\section*{Sensitised flood exposure: larger acid gradient, smaller log-slope}

A sensitised flood exposure steepens the acid gradient at the edge of a contact hole but, without further quenching, lowers its log-slope. This page derives both facts for two sites and then for a continuous profile.

For a concentration $c(x)$, the gradient means $|dc/dx|$ and the log-slope means $|d\ln c/dx|$. If the hole's edge lies where $c$ reaches a threshold, a small fractional change of that threshold moves the edge, to first order, by that fraction divided by the log-slope.

\subsection*{Premises}

The patterned extreme-ultraviolet (EUV) exposure generates acid, which a quencher neutralises one for one. The net acid concentration left is $h$. We consider positions with $h>0$, where this quencher is used up, and assume the following.
\begin{itemize}
\item The photoacid generator (PAG) has a uniform concentration $P$ when the flood starts; its local depletion by the EUV exposure is left out of the model.
\item The sensitiser concentration is $S=\sigma h$, with constant $\sigma>0$, and does not change during the flood.
\item The flood is uniform and converts PAG solely through the sensitiser, one acid per PAG, at the rate $\kappa Sp$. Here $p$ is the remaining PAG concentration and $\kappa>0$ is a constant.
\item Nothing diffuses.
\end{itemize}
Integrating $dp/dt=-\kappa\sigma hp$ over the flood time $t_f$ gives $p=Pe^{-bh}$, where $b=\kappa\sigma t_f$ is a volume. The total acid is therefore
\begin{equation}
H=h+P\left(1-e^{-bh}\right). \label{eq:total}
\end{equation}

\subsection*{Two sites}

Place an inner site 1 and an outer site 2 a distance $d$ apart across the edge of the hole, with $h_1=2a$ and $h_2=a$. The discrete gradient is $(c_1-c_2)/d$ and the discrete log-slope is $\ln(c_1/c_2)/d$. With $y=e^{-ba}$, so that $0<y<1$, Eq.~\eqref{eq:total} gives
\begin{equation}
H_1=2a+P(1-y^2),\qquad H_2=a+P(1-y).
\end{equation}
The flood multiplies the gradient by
\begin{equation}
\bar g=\frac{H_1-H_2}{a}=1+\frac{P}{a}\,y(1-y)>1. \label{eq:gbar}
\end{equation}
The inner site has twice the sensitiser, but gains just $1+y<2$ times as much acid, because its PAG runs down faster. The shortfall from a ratio of two is
\begin{equation}
\bar q=2H_2-H_1=P(1-y)^2>0. \label{eq:qbar}
\end{equation}
Hence $1<H_1/H_2<2$, and the log-slope is multiplied by
\begin{equation}
\bar r=\frac{\ln(H_1/H_2)}{\ln 2}=\frac{\ln(2-\bar q/H_2)}{\ln 2}<1. \label{eq:rbar}
\end{equation}

Now let a further quencher remove a concentration $q<H_2$ from each site after the flood. The gradient is unchanged, while
\begin{equation}
\frac{H_1-q}{H_2-q}=2+\frac{q-\bar q}{H_2-q}.
\end{equation}
The log-slope exceeds that of $h$ when $\bar q<q<H_2$. This window exists for all positive $a$, $b$ and $P$, since its width is $H_2-\bar q=H_1-H_2>0$.

\subsection*{Numbers}

Take the assumed model parameters $P=0.2$~nm$^{-3}$, $b=30$~nm$^3$, $a=0.01$~nm$^{-3}$, $d=2$~nm and $q=0.03$~nm$^{-3}$. Then $y=0.741$, and the three stages are as follows.

\begin{center}
\begin{tabular}{lcccc}
Stage & Site 1 & Site 2 & Gradient & Log-slope\\
 & (nm$^{-3}$) & (nm$^{-3}$) & (nm$^{-4}$) & (nm$^{-1}$)\\
\hline
After EUV & 0.0200 & 0.0100 & 0.0050 & 0.347\\
After flood & 0.1102 & 0.0618 & 0.0242 & 0.289\\
After further quenching & 0.0802 & 0.0318 & 0.0242 & 0.462
\end{tabular}
\end{center}

In this model the flood multiplies the gradient by 4.84 and the log-slope by 0.834. The chosen $q$ exceeds $\bar q=0.0134$~nm$^{-3}$, and quenching brings the log-slope to 1.33 times its original value.

\subsection*{The general statement}

Let $h(x)$ be differentiable, with $h>0$ and $dh/dx\neq0$, and write $u=bh$. By the chain rule, the flood multiplies the gradient at a given position by
\begin{equation}
g=\frac{dH}{dh}=1+Pb\,e^{-u},
\end{equation}
and the log-slope at that position by
\begin{equation}
r=\frac{hg}{H}=1-\frac{q_*}{H},\qquad
q_*=H-hg=P\left[1-(1+u)e^{-u}\right].
\end{equation}
Since $e^u>1+u$ for $u>0$, we have $q_*>0$ and thus $0<r<1$:
\begin{equation}
\left|\frac{d\ln H}{dx}\right|<\left|\frac{d\ln h}{dx}\right|. \label{eq:bound}
\end{equation}
No choice of $P$ or $b$ reverses this inequality. Further uniform quenching by $q<H$ changes the factor to $(H-q_*)/(H-q)$, which exceeds one if and only if $q>q_*$.

The two-site results are weighted averages of these local ones. The derivatives of $H$, $\ln H$ and $-H/h$ with respect to $h$ are $g$, $r/h$ and $q_*/h^2$. Integrating them between the sites gives
\begin{equation}
\bar g=\frac1a\int_a^{2a}g\,dh,\qquad
\bar r=\frac1{\ln2}\int_a^{2a}r\,\frac{dh}{h},\qquad
\bar q=2a\int_a^{2a}q_*\,\frac{dh}{h^2}.
\end{equation}
Each weight is positive and integrates to one, so the inequalities in Eqs.~\eqref{eq:gbar}--\eqref{eq:rbar} also follow from the local ones. For our parameters, each two-site value lies between the local values at the sites:

\begin{center}
\begin{tabular}{lccc}
 & Local, $h=a$ & Two sites & Local, $h=2a$\\
\hline
Gradient factor & 5.44 & 4.84 & 4.29\\
Log-slope factor & 0.881 & 0.834 & 0.779\\
Break-even quencher (nm$^{-3}$) & 0.0074 & 0.0134 & 0.0244
\end{tabular}
\end{center}

\subsection*{Holes with little first-exposure acid}

Expanding for small $u$ at fixed $P$ and $b$ gives
\begin{equation}
g=1+Pb+O(u),\qquad
r=1-\frac{Pb}{1+Pb}\,\frac u2+O(u^2),\qquad
q_*=\frac{Pu^2}{2}+O(u^3).
\end{equation}
Lowering $a$ to an assumed 0.001~nm$^{-3}$ in the two-site model gives $\bar g=6.74$, against the limit $1+Pb=7$, and $\bar r=0.982$. As $h\to0$ the flood multiplies the whole profile by the constant $1+Pb$, which cancels from the log-slope: the gradient gain tends to its upper limit, and the bound of Eq.~\eqref{eq:bound} is approached from below.

The plot below shows the two-site factors $\bar g$ and $\bar r$ against $a$, for $P=0.2$~nm$^{-3}$ and $b=30$~nm$^3$ and without further quenching. The gradient factor stays above one and the log-slope factor below one throughout, and for small $a$ they approach $1+Pb=7$ and one, respectively. At the largest $a$ shown the flood uses up nearly all the PAG at both sites, so the gradient gain almost vanishes while the log-slope is roughly halved.

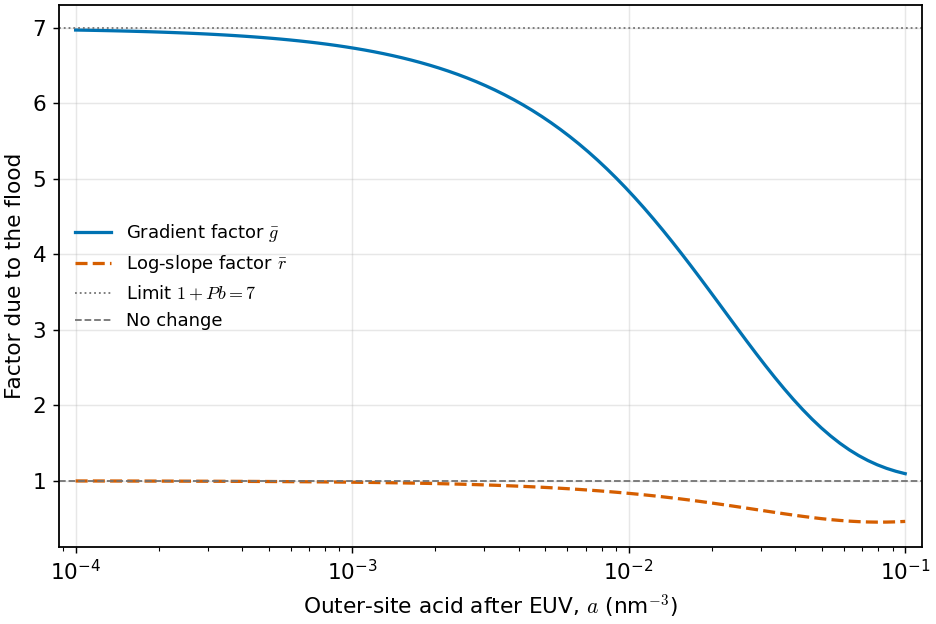

